\section*{Question}

\textbf{How large can a dense donor array be if every gate has its own wire?}

I am laying out a square array of phosphorus donors in silicon, with a donor pitch of 30 nm and a wire pitch of 40 nm. Every gate is to have a separate wire to the outside. The number of gates grows with the area of the array and the room for wires with its perimeter, so there must be a largest array. Where is that limit, how does it scale with the pitches and the number of metal layers, and what would have to change to reach 100 by 100 donors?

\section*{Answer}

An $n\times n$ block of pitch $a$, with $k$ individually wired gates per site and $M$ routing layers of wire pitch $w$, must satisfy $n\le 4aM/(kw)$. This follows from counting the wires that cross a closed curve. The same count gives the corrections and the price of each way around the limit.

\subsection*{Premises and the bound}

\begin{enumerate}
\item The block consists of $n\times n$ square cells of side $a$, each holding one site (a donor or a dot). Its side is $L=na$.
\item The interior of each cell contains the terminals of $k$ gates. Each terminal has its own wire to a contact outside the block.
\item Wires run in $M$ planar layers, in any direction, and may change layer. $M$ counts every layer in which a wire can leave the block, including the gate layer. No wire leaves through the top or bottom of the stack.
\item Within a layer, the centre lines of different wires are at least $w$ apart, and $w\le 4a$.
\end{enumerate}

Viewed from above, draw a closed curve of length $P\ge w$ that encloses $N$ terminals and none of the contacts. Each of the $N$ wires crosses it; mark one crossing per wire. If $p\ge2$ marks lie in one layer, they divide the curve into $p$ arcs. Each arc is at least as long as its chord, and each chord is at least $w$, so $pw\le P$. For $p=1$ this holds by the choice of $P$. Summing over layers gives
\begin{equation}\label{eq:cut}
N\le M\left\lfloor\frac{P}{w}\right\rfloor\le\frac{MP}{w},
\end{equation}
where $\lfloor\cdot\rfloor$ rounds down to a whole number. The boundary of the block has $N=kn^2$ and $P=4na$, so
\begin{equation}\label{eq:bound}
kn^2\le\frac{4naM}{w},\qquad\text{that is,}\qquad n\le\Lambda\equiv\frac{4aM}{kw}.
\end{equation}
This is a necessary condition. Below, a layout is said to \emph{pass} when it satisfies the count in question; passing does not construct a routing. Spreading the wires apart outside the block leaves \eqref{eq:bound} in force, since they must first cross its boundary.

\subsection*{Dimensional analysis and numbers}

The two lengths form one dimensionless ratio, so the largest $n$ is a function of $a/w$, $k$ and $M$. The count fixes how they combine. The demand is $k/a^2$ wires per unit area, the supply is $M/w$ wires per unit length of boundary, and their quotient is a length:
\begin{equation}\label{eq:length}
\ell=\frac{M/w}{k/a^2}=\frac{Ma^2}{kw},\qquad L\le4\ell=\Lambda a .
\end{equation}
The ratio of area to perimeter, $L/4$ for a square, may not exceed $\ell$. The number of sites $Q=n^2$ obeys
\begin{equation}\label{eq:sites}
Q\le\Lambda^2=\frac{16a^2M^2}{k^2w^2}.
\end{equation}
Doubling $a$ or $M$, or halving $w$ or $k$, multiplies this ceiling by four. Conversely, the number of layers must grow at least as $kw\sqrt{Q}/(4a)$.

Take your $a=30$ nm and $w=40$ nm, and assume $k=3$ gates per donor and $M=4$ layers. All numbers below belong to this geometric model. It has $\ell=30$ nm and $\Lambda=4$, so the block holds at most 16 donors. A block with $n=5$ needs 75 wires and has room for 60. Other assumed layer counts, and an assumed single gate per donor, give:

\begin{center}
\begin{tabular}{ccccc}
\hline
$M$ & $\Lambda$ ($k=3$) & $\Lambda^2$ ($k=3$) & $\Lambda$ ($k=1$) & $\Lambda^2$ ($k=1$)\\
\hline
2 & 2 & 4 & 6 & 36\\
8 & 8 & 64 & 24 & 576\\
16 & 16 & 256 & 48 & 2304\\
\hline
\end{tabular}
\end{center}

Small $a$ or $M$, and large $w$ or $k$, all lead to small $\Lambda$. Below $\Lambda=2$ even a $2\times2$ block is excluded. The opposite limits lead to large $\Lambda$. Varying one parameter with the other three held at the model values gives these thresholds:

\begin{center}
\begin{tabular}{lcc}
\hline
Requirement & $n=2$ & $n=100$\\
\hline
$a$ at least (nm) & 15 & 750\\
$w$ at most (nm) & 80 & 1.60\\
$M$ at least & 2 & 100\\
$k$ at most & 6 & 0.12\\
\hline
\end{tabular}
\end{center}

The last entry is below one, so reducing the number of gates per donor cannot by itself reach your target while each donor keeps a wire of its own.

\subsection*{Corrections at small and large $\Lambda$}

\textbf{Whole numbers of wires.} Since $\lfloor x\rfloor>x-1$, the block passes the rounded count in \eqref{eq:cut} whenever $kn^2\le M(4na/w-1)$. With $\gamma=w/(4a)$ this reads $n^2-\Lambda n+\gamma\Lambda\le0$. For $\Lambda>4\gamma$, every whole number between the two roots passes, and the upper root is
\begin{equation}\label{eq:round}
n_{\rm r}=\frac{\Lambda}{2}\left(1+\sqrt{1-\frac{4\gamma}{\Lambda}}\right)
=\Lambda-\gamma-\frac{\gamma^2}{\Lambda}+O(\Lambda^{-2}).
\end{equation}
At large $\Lambda$ the largest passing $n$ therefore lies between $\lfloor n_{\rm r}\rfloor$ and $\lfloor\Lambda\rfloor$. For your pitches $4a/w=3$ is a whole number, so rounding the wire count on the boundary of the block costs nothing.

\textbf{Missing gates at the edge.} Suppose the three gates per cell stand for one gate on each donor and one on each nearest-neighbour bond. A finite block has $2n(n-1)$ bonds and thus $3n^2-2n$ gates. More generally, $N=kn^2-bn$ in \eqref{eq:cut} gives
\begin{equation}\label{eq:edge}
n\le\Lambda+\frac{b}{k}.
\end{equation}
The relative correction is $b/(k\Lambda)$, which reaches unity at $\Lambda=b/k$. With $b=2$ the model gives $n\le4.67$.

\textbf{Terminals outside the block.} Let the terminals lie anywhere in a square that extends a distance $\delta$ beyond each edge, with the contacts outside it. Then $P=4(na+2\delta)$. With $\epsilon=\delta/a$ the count becomes $n^2\le\Lambda(n+2\epsilon)$, so
\begin{equation}\label{eq:margin}
n\le n_\delta=\frac{\Lambda}{2}\left(1+\sqrt{1+\frac{8\epsilon}{\Lambda}}\right).
\end{equation}
Expanding the root in its two limits gives
\begin{equation}\label{eq:marginlimits}
n_\delta\simeq
\begin{cases}
\Lambda+2\epsilon-4\epsilon^2/\Lambda, & \Lambda\gg\epsilon,\\[2pt]
\sqrt{2\epsilon\Lambda}+\Lambda/2, & \Lambda\ll\epsilon.
\end{cases}
\end{equation}
The leading terms are equal at $\Lambda=2\epsilon$. Far below this crossover the margin supplies the perimeter, and the ceiling on $Q$ tends to $2\epsilon\Lambda=8\delta M/(kw)$, which is independent of the donor pitch. An assumed $\delta=15$ nm puts the crossover at $\Lambda=1$ and gives $n_\delta=4.83$, against 4.75 from the large-$\Lambda$ series. Neither this margin nor the edge correction, taken separately, admits $n=5$.

\textbf{A tighter curve.} Equation \eqref{eq:cut} also applies to curves inside the block. Round each corner with a quarter circle of radius $\rho L$, where $0\le\rho\le1/2$. The enclosed area is $L^2[1-(4-\pi)\rho^2]$ and the length is $L[4-2(4-\pi)\rho]$. For small $\rho$ the length falls at first order and the area at second order, so the condition tightens. The arcs cut $O(n)$ cells, so the number of enclosed terminals is $k/a^2$ times the area, up to $O(n)$. Dividing the count by $n$ gives, at large $\Lambda$,
\begin{equation}\label{eq:corner}
n\le\frac{\Lambda}{4}\,\eta(\rho)+O(1),\qquad
\eta(\rho)=\frac{4-2(4-\pi)\rho}{1-(4-\pi)\rho^2}.
\end{equation}
Setting $\eta'(\rho)=0$ gives $(4-\pi)\rho^2-4\rho+1=0$. The root in the allowed range is $\rho=1/(2+\sqrt\pi)=0.265$, where $\eta$ takes its minimum value $2+\sqrt\pi$. Hence
\begin{equation}\label{eq:tight}
n\le(2+\sqrt\pi)\,\frac{aM}{kw}+O(1).
\end{equation}
The scaling is unchanged, but the coefficient is 0.943 times that of \eqref{eq:bound}. A sufficiently large block therefore cannot saturate the perimeter bound.

\subsection*{Going beyond the limit}

Each option below changes a premise of \eqref{eq:bound}. The counts use the outer boundary, with no margin and no edge correction.

\textbf{An elongated block.} For $n_1\times n_2$ sites, $N=kn_1n_2$ and $P=2(n_1+n_2)a$, so
\begin{equation}\label{eq:rect}
\frac1{n_1}+\frac1{n_2}\ge\frac2\Lambda .
\end{equation}
A strip of width $n_1\le\Lambda/2$ passes at any length. A wider one is limited to $n_2\le\Lambda n_1/(2n_1-\Lambda)$. For $n_2\gg\Lambda$ the allowed width is
\begin{equation}\label{eq:strip}
n_1\le\frac{\Lambda n_2}{2n_2-\Lambda}=\frac\Lambda2+\frac{\Lambda^2}{4n_2}+O(n_2^{-2}).
\end{equation}
In the model, a strip 2 donors wide passes at any length, while one 3 donors wide can be at most 6 long. For $\Lambda\ge2$ the count puts no limit on the number of sites, but it does limit the shorter side.

\textbf{Shared lines.} Let a fraction $f$ of the gates keep individual wires. Serve the rest by $g$ lines along each row and $g$ along each column, each extending beyond the block on both sides. These $2gn$ lines cross the boundary $4gn$ times. Take $na\ge w$, so that the two crossings of one line also respect the spacing. Then $fkn^2+4gn\le4naM/w$, and for $f>0$
\begin{equation}\label{eq:shared}
n\le\frac{\Lambda}{f}\left(1-\frac{g}{g_c}\right),\qquad g_c=\frac{aM}{w}.
\end{equation}
For $g\ll g_c$ the gain is the factor $1/f$, reduced by the fraction $g/g_c$. At $g=g_c$ the shared lines take the whole boundary. For $f=0$ the size $n$ drops out and the condition is $g\le g_c$. Individual and shared crossings are equally numerous at $n=4g/(fk)$, with the individual ones dominating above it.

The model has $g_c=3$. Assumed values $g=1$ and $f=0.1$ put the crossover at $n=13.3$ and give $n\le26.7$. With the same $g$, your target requires $f\le0.0267$.

\textbf{Vertical vias.} Return to individual wires and let them also leave through the top of the stack. Let each via occupy its own $v\times v$ square within the footprint of the block, so that there are at most $(na/v)^2$ vias. Adding the two capacities gives $kn^2\le4naM/w+n^2a^2/v^2$, or
\begin{equation}\label{eq:via}
n\le\frac{\Lambda}{1-\phi},\qquad \phi=\frac{a^2}{kv^2}<1 .
\end{equation}
For small $\phi$ the bound is $\Lambda[1+\phi+O(\phi^2)]$. At the bound, the vias carry the fraction $\phi$ of the wires, so the crossover from perimeter to top exit lies at $\phi=1/2$. For $\phi\ge1$, that is for $a\ge a_c=v\sqrt{k}$, every $n$ passes.

To approach that threshold, write $a=a_c(1-t)$ and $\Lambda_c=4a_cM/(kw)$. Then
\begin{equation}\label{eq:pole}
n\le\Lambda_c\,\frac{1-t}{t(2-t)}=\Lambda_c\left[\frac1{2t}-\frac14+O(t)\right],
\end{equation}
so the limit diverges as a simple pole.

An assumed via pitch $v=40$ nm gives $\phi=0.188$ and $n\le4.92$, which still excludes $n=5$. The crossover lies at $a=49.0$ nm and the pole at $a_c=69.3$ nm. Removing the limit at your donor pitch requires $v\le17.3$ nm.

\textbf{Sparse blocks.} Distribute $Q$ sites, singly or in dense tiles, over a square of side $D$ with the contacts outside it. Each tile must pass its own count, and the whole square must pass as well. Without vias this means
\begin{equation}\label{eq:sparse}
D\ge\frac{kQw}{4M}.
\end{equation}
The area then grows at least as $Q^2$, and the mean pitch $D/\sqrt Q$ at least as $\sqrt Q$. With vias allowed anywhere on the square, the condition is $kQ\le4MD/w+D^2/v^2$. Solving the quadratic gives
\begin{equation}\label{eq:both}
D\ge D_{\min}=\frac{2Mv^2}{w}\left(\sqrt{1+4u}-1\right),\qquad
u=\frac{Q}{Q_\times},\qquad Q_\times=\frac{16M^2v^2}{kw^2}=\Lambda_c^2 .
\end{equation}
Its two limits are
\begin{equation}\label{eq:bothlimits}
D_{\min}=
\begin{cases}
\dfrac{kQw}{4M}\left[1-u+O(u^2)\right], & u\ll1,\\[10pt]
v\sqrt{kQ}\left[1-\dfrac{1}{2\sqrt u}+O(u^{-1})\right], & u\gg1.
\end{cases}
\end{equation}
The leading terms are equal at $Q=Q_\times$, which is 85.3 in the model. Well below it the perimeter term of the count sets $D_{\min}$. Well above it the via term does, and $D_{\min}^2/Q$ tends to $kv^2$.

The number of donors per side, $\sqrt{Q}$, runs in the figure up to your target of 100, and the curves give the smallest mean pitch that passes the count for $k=3$, $M=4$, $w=40$ nm and $v=40$ nm. They rise above your donor pitch of 30 nm at $\sqrt{Q}=4$ with planar wiring and at $\sqrt{Q}=4.92$ with vias, so vias add little to the dense block. Beyond the crossover at $\sqrt{Q_\times}=9.24$ they matter much more: the planar pitch keeps growing as $\sqrt{Q}$, while the pitch with vias levels off towards $v\sqrt{k}=69.3$ nm.

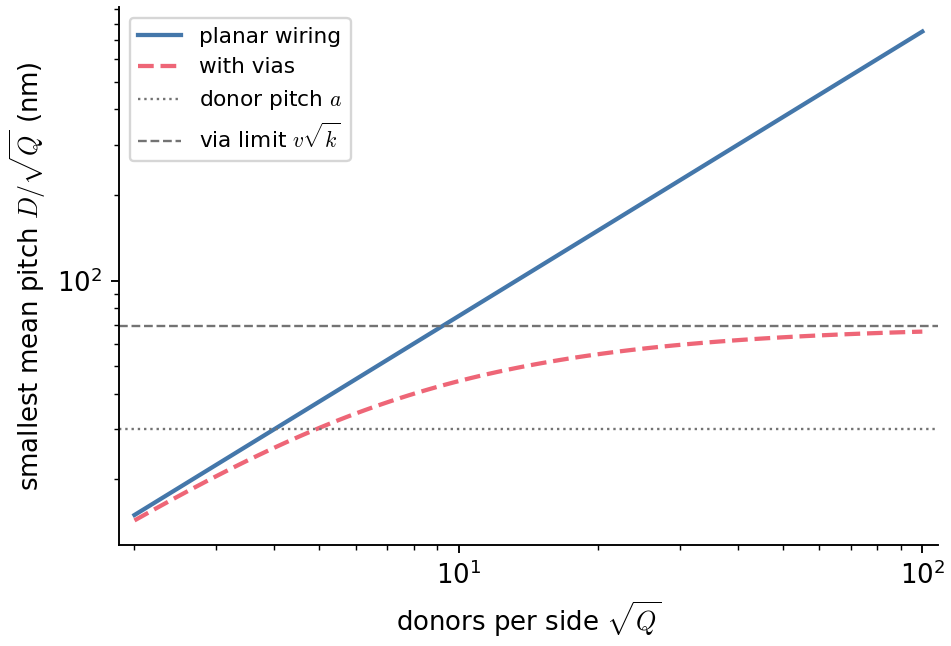

Your target has $Q=10000$, so $u=117$. Without vias, \eqref{eq:sparse} requires a mean pitch of at least 750 nm, which is 625 times the area of the dense array. With vias, \eqref{eq:both} requires 66.2 nm; the large-$u$ series gives 66.1 nm. Assume tiles of 2 by 2 donors, which pass \eqref{eq:bound}, each centred in one cell of a square grid that fills the side $D$. The donors within a tile then keep their 30 nm pitch, and the tiles must repeat at no less than 1500 nm with planar wiring, or 132 nm with vias.